\section*{Pulse width and height of a step-recovery impulse generator}

\subsection*{Problem}

A source $v_s(t)$ drives an inductor $L$ in series with the parallel combination of a step-recovery diode and a load $R$. At $t=0$ the diode snaps to a capacitance $C$ while the inductor carries the current $I_0>0$. The general statement reads: if $v_s=0$ from the snap to the end of the pulse, and if
\begin{equation}
z=\frac{1}{2R}\sqrt{\frac{L}{C}}<1, \label{eq:z}
\end{equation}
the load voltage is one damped half-sine of base width and height
\begin{equation}
t_p=\frac{\pi\sqrt{LC}}{\sqrt{1-z^2}},\qquad
V_p=I_0\sqrt{\frac{L}{C}}\,\exp\!\left(-\frac{z\arccos z}{\sqrt{1-z^2}}\right). \label{eq:general}
\end{equation}
(a) Set up the smallest linear model of the pulse. (b) Solve it. (c) Find a source that repeats the pulse periodically. (d) Evaluate the model for a multiplier from 500 MHz to 5 GHz with $C=0.8$ pF. (e) Compare with the general statement, and decide whether it suffices that the source vanish at the instant of the snap.

\subsection*{(a) The model}

Let $v$ be the voltage across diode and load, positive in the reverse direction of the diode. Let $i$ be the inductor current, positive when it flows from the source in the direction that removes stored charge. The elements $L$ and $R$ are ideal, and the diode has two states.

In the conducting state it holds a stored charge $Q>0$ and is a short circuit. With no recombination,
\begin{equation}
v=0,\qquad L\frac{di}{dt}=v_s,\qquad \frac{dQ}{dt}=-i. \label{eq:on}
\end{equation}
When $Q$ reaches zero with $i>0$, the diode changes instantly into a constant capacitance $C$. Kirchhoff's laws then give
\begin{equation}
C\frac{dv}{dt}=i-\frac{v}{R},\qquad L\frac{di}{dt}=v_s-v. \label{eq:off}
\end{equation}
Conduction resumes when $v$ returns to zero with $i<0$. Both $v$ and $i$ are continuous at each change of state, so the pulse starts from $v=0$, $i=I_0$.

A linear, source-free, first-order equation for $v$ with $v(0)=0$ has the solution $v=0$ and gives no pulse. The two variables of Eq.~\eqref{eq:off}, which form one damped mode, are therefore the minimum.

Define $\omega_0=1/\sqrt{LC}$ and $Z_0=\sqrt{L/C}$, and scale the variables as
\begin{equation}
\tau=\omega_0t,\qquad y=\frac{v}{Z_0I_0},\qquad \eta=\frac{i}{I_0},\qquad u=\frac{v_s}{Z_0I_0}.
\end{equation}
Since $\omega_0L=Z_0$ and $\omega_0C=1/Z_0$, Eq.~\eqref{eq:off} becomes
\begin{equation}
\frac{d}{d\tau}\begin{pmatrix}y\\ \eta\end{pmatrix}
=M\begin{pmatrix}y\\ \eta\end{pmatrix}+\begin{pmatrix}0\\ u\end{pmatrix},\qquad
M=\begin{pmatrix}-2z&1\\ -1&0\end{pmatrix}, \label{eq:matrix}
\end{equation}
with $y(0)=0$ and $\eta(0)=1$. With primes for derivatives in $\tau$, elimination of $\eta$ gives
\begin{equation}
y''+2zy'+y=u,\qquad y(0)=0,\quad y'(0)=1. \label{eq:second}
\end{equation}

\subsection*{(b) Closed-form solution}

Take $u=0$ and $0<z<1$, and put $s=\sqrt{1-z^2}$. With $\mathbf{1}$ the unit matrix, $N=M+z\mathbf{1}$ obeys $N^2=-s^2\mathbf{1}$. The exponential series then splits into a cosine and a sine:
\begin{equation}
e^{M\tau}=e^{-z\tau}\left(\mathbf{1}\cos s\tau+N\,\frac{\sin s\tau}{s}\right).
\end{equation}
The initial state selects the second column,
\begin{equation}
y_0=e^{-z\tau}\,\frac{\sin s\tau}{s},\qquad
\eta_0=e^{-z\tau}\left(\cos s\tau+\frac{z}{s}\sin s\tau\right). \label{eq:sol}
\end{equation}

\emph{Width.} The first zero of $y_0$ after the snap lies at $\tau_p=\pi/s$. There the current is
\begin{equation}
i=-\rho I_0,\qquad \rho=e^{-\pi z/s}. \label{eq:rho}
\end{equation}
This current is negative, so the diode conducts again and the oscillation ends after one lobe. The width is $t_p=\pi/(s\omega_0)$.

\emph{Height.} Put $\theta=\arccos z$, so that $\sin\theta=s$. Then
\begin{equation}
y_0'=\frac{e^{-z\tau}}{s}\,(s\cos s\tau-z\sin s\tau)=\frac{e^{-z\tau}}{s}\,\sin(\theta-s\tau).
\end{equation}
Within the lobe the derivative changes sign once, at $s\tau=\theta$. The factor $\sin s\tau/s$ equals one there, so the time and height of the peak are
\begin{equation}
t_m=\frac{\theta}{\pi}\,t_p,\qquad V_p=Z_0I_0\,e^{-z\theta/s}. \label{eq:peak}
\end{equation}
Because $\theta<\pi/2$, the peak comes before the middle of the pulse.

\emph{Energy.} Equation~\eqref{eq:off} with $v_s=0$ gives $d(Li^2/2+Cv^2/2)/dt=-v^2/R$. The capacitor is uncharged at both ends of the pulse, so the load receives
\begin{equation}
W=\tfrac12LI_0^2\,(1-\rho^2). \label{eq:energy}
\end{equation}

\subsection*{(c) Closing the cycle}

Let the period be $T=1/f_{\rm in}>t_p$, which leaves the conduction time $T_c=T-t_p$. Choose a source that is zero during the pulse, equals $U_1$ during the first half of $T_c$, and equals $U_2$ during the second half. By Eq.~\eqref{eq:on} the current runs linearly from $-\rho I_0$ to a midpoint value $i_1$, and then linearly to its final value, which must be $I_0$.

The stored charge starts from zero and must return to zero:
\begin{equation}
\int_{t_p}^{T}i\,dt=\frac{T_c}{4}\,(-\rho I_0+2i_1+I_0)=0,
\qquad i_1=-\tfrac12(1-\rho)I_0.
\end{equation}
The two slopes of the current fix the source levels,
\begin{equation}
U_1=(3\rho-1)\frac{LI_0}{T_c},\qquad U_2=(3-\rho)\frac{LI_0}{T_c}. \label{eq:levels}
\end{equation}
The current is negative throughout the first half and changes sign once in the second. Hence $Q$ rises, falls, and first returns to zero at $t=T$, where $i=I_0$. The diode snaps from the same state as at $t=0$, and the pulse of part (b) repeats with period $T$.

\subsection*{(d) Numbers}

The model takes an assumed load $R=50\ \Omega$ and an assumed snap current $I_0=0.2$ A; the values below belong to this model. As a design choice, let the pulse last half an output period, $t_p=1/(2f_{\rm out})=100$ ps. Adding the squares of $s\omega_0=\pi/t_p$ and $z\omega_0=1/(2RC)$ determines the inductor:
\begin{equation}
\frac{1}{LC}=\left(\frac{\pi}{t_p}\right)^2+\left(\frac{1}{2RC}\right)^2,
\qquad L=1.09\ \mathrm{nH}.
\end{equation}
It follows that $Z_0=37.0\ \Omega$ and $z=0.370$, which satisfies Eq.~\eqref{eq:z}. The voltage scale is $Z_0I_0=7.39$ V, and the damping factor is $e^{-z\theta/s}=0.622$. Equation~\eqref{eq:peak} gives
\begin{equation}
V_p=4.60\ \mathrm{V}\quad\text{at}\quad t_m=37.9\ \mathrm{ps}.
\end{equation}
The pulse ends with $\rho=0.287$. It delivers $W=20.1$ pJ, so the mean load power is $Wf_{\rm in}=10.0$ mW. With $T_c=1.90$ ns, Eq.~\eqref{eq:levels} requires $U_1=-16.2$ mV and $U_2=312$ mV.

The output frequency is harmonic number 10 of the pulse train, and its scaled angular frequency is $s$. Multiply Eq.~\eqref{eq:second}, with $u=0$, by $e^{-\mathrm{j}s\tau}$, where $\mathrm{j}^2=-1$, and integrate by parts over the lobe. Using $y_0'(\tau_p)=-\rho$, one finds
\begin{equation}
\int_0^{\tau_p}y_0\,e^{-\mathrm{j}s\tau}\,d\tau=\frac{1-\rho}{z^2+2\mathrm{j}zs}.
\end{equation}
The peak amplitude of this harmonic across $R$ is $2f_{\rm in}Z_0I_0/\omega_0$ times the modulus of the integral:
\begin{equation}
V_{\rm out}=\frac{2f_{\rm in}LI_0\,(1-\rho)}{z\sqrt{4-3z^2}}=0.223\ \mathrm{V}.
\end{equation}

\subsection*{(e) Comparison with the general statement}

Substituting $\omega_0$, $Z_0$, $s$ and $\theta$ into the results of part (b) reproduces Eq.~\eqref{eq:general} term by term. The scaled source-free problem contains the single parameter $z$, so the solution covers every choice of $L$, $C$, $R$ and $I_0$ that obeys Eq.~\eqref{eq:z}. For $z\to0$ the width tends to $\pi\sqrt{LC}$ and the height to $Z_0I_0$, at which the capacitor holds the whole initial energy $LI_0^2/2$.

The condition $z<1$ is necessary. For $z=1$ the solution of Eq.~\eqref{eq:second} with $u=0$ is $\tau e^{-\tau}$. For $z>1$ it is $e^{-z\tau}\sinh(\kappa\tau)/\kappa$, with $\kappa=\sqrt{z^2-1}$. Neither returns to zero at a finite time.

To examine the condition on the source, apply variation of constants to Eq.~\eqref{eq:matrix}. The source enters the same component as the initial current, so while the diode blocks
\begin{equation}
y(\tau)=y_0(\tau)+\int_0^{\tau}y_0(\tau-\sigma)\,u(\sigma)\,d\sigma. \label{eq:conv}
\end{equation}
The kernel $y_0$ is positive between $0$ and $\tau_p$. A source that passes through zero at the snap and stays negative up to $\tau_p$ therefore makes $y<y_0$, and the pulse is both lower and shorter.

As an example, keep the state at the snap and take $v_s=-\omega LI_0\sin\omega t$ with $\omega=2\pi f_{\rm in}$. This source, of amplitude 0.687 V, is the one that would drive the current $I_0\cos\omega t$ through a conducting diode. In scaled form $u=-w\sin w\tau$, with $w=\omega/\omega_0=0.0929$. Equation~\eqref{eq:second} has the solution
\begin{equation}
y=e^{-z\tau}(A\cos s\tau+B\sin s\tau)-\frac{w}{D}\left[(1-w^2)\sin w\tau-2zw\cos w\tau\right], \label{eq:driven}
\end{equation}
where $D=(1-w^2)^2+4z^2w^2$, and the initial conditions give
\begin{equation}
A=-\frac{2zw^2}{D},\qquad B=\frac1s\left[1+\frac{w^2(1-w^2-2z^2)}{D}\right].
\end{equation}
The last two rows of the table come from locating the first zero and the maximum of each waveform numerically.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Width (ps) & Height (V)\\
\hline
General statement, Eq.~\eqref{eq:general} & 100.0 & 4.601\\
Source zero during the pulse, Eq.~\eqref{eq:sol} & 100.0 & 4.601\\
Sinusoidal source, Eq.~\eqref{eq:driven} & 97.98 & 4.585\\
\hline
\end{tabular}
\end{center}

The model with the stepped source of part (c) agrees with Eq.~\eqref{eq:general}. The sinusoidal source shortens the pulse by 2.0\,\% and lowers it by 0.36\,\%. A zero of the source at the instant of the snap is thus insufficient for Eq.~\eqref{eq:general} to hold as an equality; a source that stays zero throughout the pulse is sufficient.

Where in the pulse do the two sources give different voltages? The plot shows $v(t)$ for both in the circuit of part (d), with $z=0.370$ and $I_0=0.2$ A, and with $v=0$ once the diode conducts again. The curves nearly coincide up to the peak near $t_m=37.9$ ps and separate on the falling edge, where the sinusoidal source brings the voltage to zero at 97.98 ps instead of $t_p=100.0$ ps.

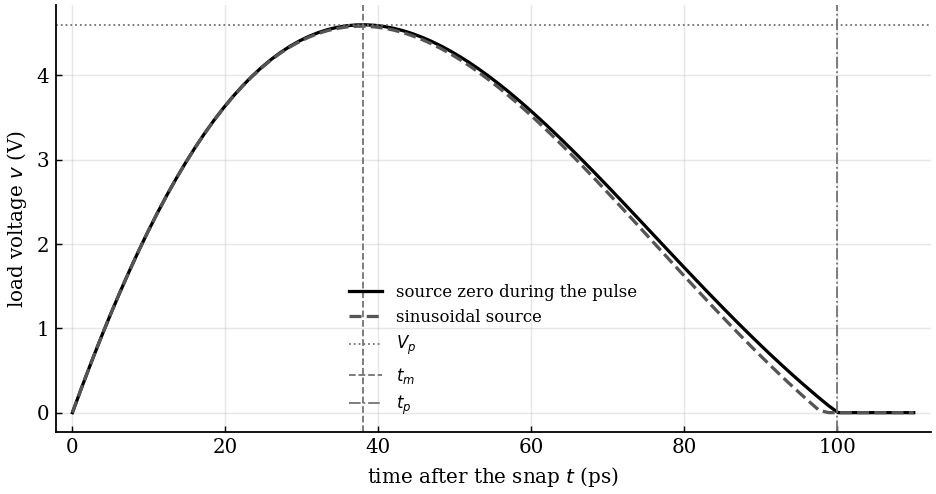

